# Can the multiparticle expansion of the excess entropy be checked on a model small enough to solve by hand?

**Question**

I have diffraction pair functions $g(r)$ for liquid Na and liquid Al at melting and want the excess entropy. For a homogeneous one-component classical fluid of number density $\rho$, the expansion of Nettleton and Green, Raveché, and Baranyai and Evans reads

$$\frac{S_{\rm ex}}{Nk}=s_2+s_3+\dots,$$

$$s_2=-\frac{\rho}{2}\int\left[g_{12}\ln g_{12}-g_{12}+1\right]d^3r_2,\qquad s_3=-\frac{\rho^2}{6}\iint W\,d^3r_2\,d^3r_3,\tag{1}$$

$$W=g_{123}\ln\frac{g_{123}}{g_{12}g_{13}g_{23}}-g_{123}+(g_{12}g_{13}+g_{12}g_{23}+g_{13}g_{23})-(g_{12}+g_{13}+g_{23})+1.$$

Here $g_{12}=g(r_{12})$, and $g_{123}$ is the triplet function. Is there a toy model in which I can compute the entropy directly and watch these terms appear? What is the expansion parameter, and why do the non-logarithmic pieces make each term "ensemble invariant"?

**Answer**

Three sites suffice. In this model the series is a Taylor expansion in the density at fixed correlation functions, and the non-logarithmic pieces cancel the long-range offset that appears when $N$ is fixed.

### The model

Take a cell of three equivalent sites of unit volume, each holding at most one particle. This is the fewest such sites on which a triplet can occur. Each occupied pair has energy $\varepsilon$ and Boltzmann factor $b=e^{-\varepsilon/kT}$. The cell is open to a reservoir of activity $z$.

The conventions are:

- Integrals become sums over sites, including the site of particle 1, and $\rho$ is the mean occupation of a site.
- Correlation functions vanish when two arguments coincide, and the logarithmic terms are then zero.
- The excess is measured from the Boltzmann ideal gas of equal density, $S_{\rm id}=Nk(1-\ln\rho)$. The momentum contribution cancels in the difference.

One particular configuration with $m$ particles has probability

$$p_m=\frac{z^m b^{m(m-1)/2}}{\Xi},\qquad \Xi=1+3z+3bz^2+b^3z^3.$$

Write $g$ and $t$ for the pair and triplet functions on distinct sites. The probabilities that one, two or three chosen sites are occupied are

$$\rho=p_1+2p_2+p_3,\qquad \rho^2g=p_2+p_3,\qquad \rho^3t=p_3.\tag{2}$$

With mean particle number $N=3\rho$, the Gibbs entropy

$$S/k=-p_0\ln p_0-3p_1\ln p_1-3p_2\ln p_2-p_3\ln p_3$$

gives the closed form

$$\frac{S_{\rm ex}}{Nk}=\frac{\ln\Xi}{3\rho}+\ln\frac{\rho}{z}-\rho g\ln b-1.\tag{3}$$

### Expanding the entropy

Invert (2) and use normalisation:

$$p_3=\rho^3t,\quad p_2=\rho^2g-\rho^3t,\quad p_1=\rho-2\rho^2g+\rho^3t,\quad p_0=1-3\rho+3\rho^2g-\rho^3t.$$

Taking a factor $\rho^m$ out of the argument of each logarithm produces $-3\rho\ln\rho$, which cancels against the same term in $S_{\rm id}/k$. What remains is

$$\frac{S_{\rm ex}}{k}=-3\rho-p_0\ln p_0-3p_1\ln\frac{p_1}{\rho}-3p_2\ln\frac{p_2}{\rho^2}-\rho^3t\ln t.\tag{4}$$

Now expand in $\rho$ **at fixed $g$ and $t$**, using $(1+x)\ln(1+x)=x+x^2/2-x^3/6+\dots$ Through order $\rho^3$,

$$\begin{aligned}
p_0\ln p_0&=-3\rho+\left(3g+\tfrac{9}{2}\right)\rho^2+\left(\tfrac{9}{2}-9g-t\right)\rho^3,\\
3p_1\ln(p_1/\rho)&=-6g\rho^2+(3t+6g^2)\rho^3,\\
3p_2\ln(p_2/\rho^2)&=3\rho^2g\ln g-3\rho^3t(1+\ln g).
\end{aligned}$$

The linear terms in (4) cancel. Define $s_n$ as the term of order $\rho^n$ divided by $N=3\rho$. Then

$$s_2=-\rho\left[g\ln g-g+\tfrac{3}{2}\right],\qquad s_3=-\frac{\rho^2}{3}\left[t\ln\frac{t}{g^3}-t+6g^2-9g+\tfrac{9}{2}\right].\tag{5}$$

### Comparison with the general formulas

Fix particle 1 on one site. In the pair integral of (1), particle 2 sits either on that site, where the integrand is 1, or on one of the two others. This gives $-\frac{\rho}{2}[1+2(g\ln g-g+1)]$, which is $s_2$ of (5).

The triplet integral has nine placements:

| Placement | Count | $W$ |
|---|---|---|
| all on one site | 1 | $1$ |
| two on one site, the third elsewhere | 6 | $(g-1)^2$ |
| three distinct sites | 2 | $t\ln(t/g^3)-t+3g^2-3g+1$ |

They add up to $2t\ln(t/g^3)-2t+12g^2-18g+9$. Multiplying by $-\rho^2/6$ reproduces $s_3$ of (5).

### Does the series converge?

Replace $\rho$ by $\lambda\rho$ in (4), keeping $g$ and $t$, and put $y=z(1-\lambda)$. The three density-dependent arguments of the logarithms become proportional to

$$1+3y+3by^2+b^3y^3,\qquad 1+2by+b^3y^2,\qquad 1+b^2y.$$

By the Routh–Hurwitz criterion, all their zeros have $\operatorname{Re}y<0$ if $9b>b^3$. The singularities then lie at $\operatorname{Re}\lambda>1$, outside the unit disc. For $0<b<3$ and any $z>0$, the series therefore converges at $\lambda=1$ to (3).

Take the assumed model parameters $b$ = 2 and $z$ = 0.25. They give $\rho$ = 0.2778, $g$ = 1.440 and $t$ = 2.592. Carrying the expansion of (4) further yields:

| $n$ | $s_n$ | Sum through $n$ |
|---|---|---|
| 2 | -0.16252 | -0.16252 |
| 3 | -0.02631 | -0.18883 |
| 4 | -0.00689 | -0.19572 |
| 5 | -0.00190 | -0.19762 |
| 6 | -0.00059 | -0.19821 |

The closed form (3) is -0.19878. The pair term supplies 81.8% of it, and the pair and triplet terms together supply 95.0%.

The partial sums follow the exact entropy closely while the cell is dilute and fall increasingly short of it in magnitude as the sites fill. The figure shows the closed form (3) and the sums through $n=2$, 3 and 4 against the activity at $b$ = 2, with $\rho$, $g$ and $t$ recomputed at each $z$ and the table's $z$ = 0.25 marked. Each added term brings the sum closer from above, but the convergence is slower at high activity.

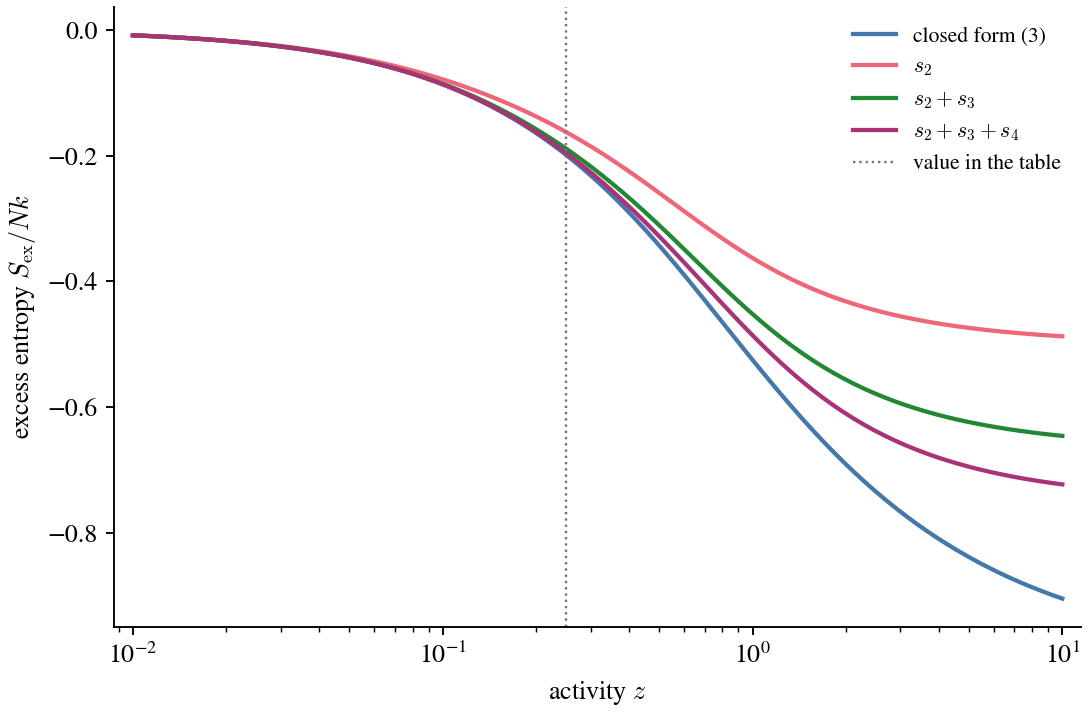

### Why the terms are ensemble invariant

With $h_{ij}=g_{ij}-1$ and $G=g_{12}g_{13}g_{23}$, the triplet integrand is

$$W=\left[g_{123}\ln\frac{g_{123}}{G}-g_{123}+G\right]-h_{12}h_{13}h_{23}.\tag{6}$$

The bracket begins at second order in $g_{123}-G$, just as the pair integrand begins with $h_{12}^2/2$.

Take $K$ cells with no interaction between them. In the open ensemble they are independent, so placements that span several cells contribute nothing and (5) stands.

Now fix the total number at $N=3\rho K$. If $Z_K(N)$ is the coefficient of $z^N$ in $\Xi^K$, the functions within a cell are

$$\rho^3t=\frac{b^3Z_{K-1}(N-3)}{Z_K(N)},\qquad \rho^2g=\frac{b\,Z_{K-1}(N-2)}{Z_K(N)}+\rho^3t.$$

By the equivalence of ensembles for independent cells, they tend to their open values as $K\to\infty$ at fixed $\rho$.

The constraint also correlates particle 1 with the $L=3(K-1)$ sites outside its cell. Let $g_o=1+\delta$ be the pair function between cells. Let $u$ be the triplet function for three distinct sites in two cells, and $w$ that for three cells. Counting the remaining particles around one or two fixed ones gives

$$\rho(2g+Lg_o)=N-1,\qquad \rho(t+Lu)=(N-2)g,\qquad \rho\,[4u+(L-3)w]=(N-2)g_o.$$

With $\chi=1+\rho(2g-3)$, the solutions are

$$\delta=-\frac{\chi}{\rho L},\qquad u=g+O(L^{-1}),\qquad w=1+3\delta+O(L^{-2}).$$

**Pair term.** Consider the logarithmic part alone, $\tilde s_2=-\frac{\rho}{2}\sum g_{12}\ln g_{12}$. The outside sites add $-\frac{\rho L}{2}g_o\ln g_o\to\chi/2$, so $\tilde s_2$ depends on the ensemble even in an infinite system. In the full $s_2$, the piece $-g_{12}+1$ cancels the term linear in $\delta$. The leading outside contribution is then $-\chi^2/(4\rho L)$, which tends to zero.

**Triplet term.** By (6), the new placements fall into three classes:

- $3L$ have two particles on one site, with $W=\delta^2$.
- $6L$ have $g_{123}=u$ and $G=gg_o^2$. These differ by $O(L^{-1})$, so $W=O(L^{-2})$.
- $L(L-3)$ have $g_{123}=w$ and $G=g_o^3$. These differ by $O(L^{-2})$, so $W=O(L^{-3})$.

Each class contributes $O(1/L)$. Both $s_2$ and $s_3$ thus have the same thermodynamic limit in the two ensembles. At the same $b$ and $\rho$ as before, the full sums are:

| System | $\tilde s_2$ | $s_2$ | $s_3$ |
|---|---|---|---|
| $K$ = 6, $N$ = 5 | 0.3022 | -0.1978 | -0.0561 |
| $K$ = 60, $N$ = 50 | 0.3343 | -0.1657 | -0.0290 |
| $K$ = 600, $N$ = 500 | 0.3372 | -0.1628 | -0.0266 |
| fixed $N$, $K\to\infty$ | 0.3375 | -0.1625 | -0.0263 |
| open | -0.1459 | -0.1625 | -0.0263 |

### What carries over to your data

The numbers above belong to the model and are not estimates for Na or Al. Two inequalities, however, follow from (1) and (6) for any homogeneous fluid whose integrals converge. Since $x\ln(x/a)-x+a\ge0$ for $x\ge0$ and $a>0$,

$$s_2\le0,\qquad s_3\le\frac{\rho^2}{6}\iint h_{12}h_{13}h_{23}\,d^3r_2\,d^3r_3.$$

The second becomes an equality when $g_{123}=G$. In the open model its right side is $\frac{\rho^2}{6}[2(g-1)^3-6(g-1)^2-1]$, which equals -0.02561, against $s_3$ = -0.02631.

For each of your liquids, the density and the measured $g(r)$ therefore give $s_2$ and an upper bound on $s_3$. Evaluating $s_3$ itself from (1) requires the triplet function as well.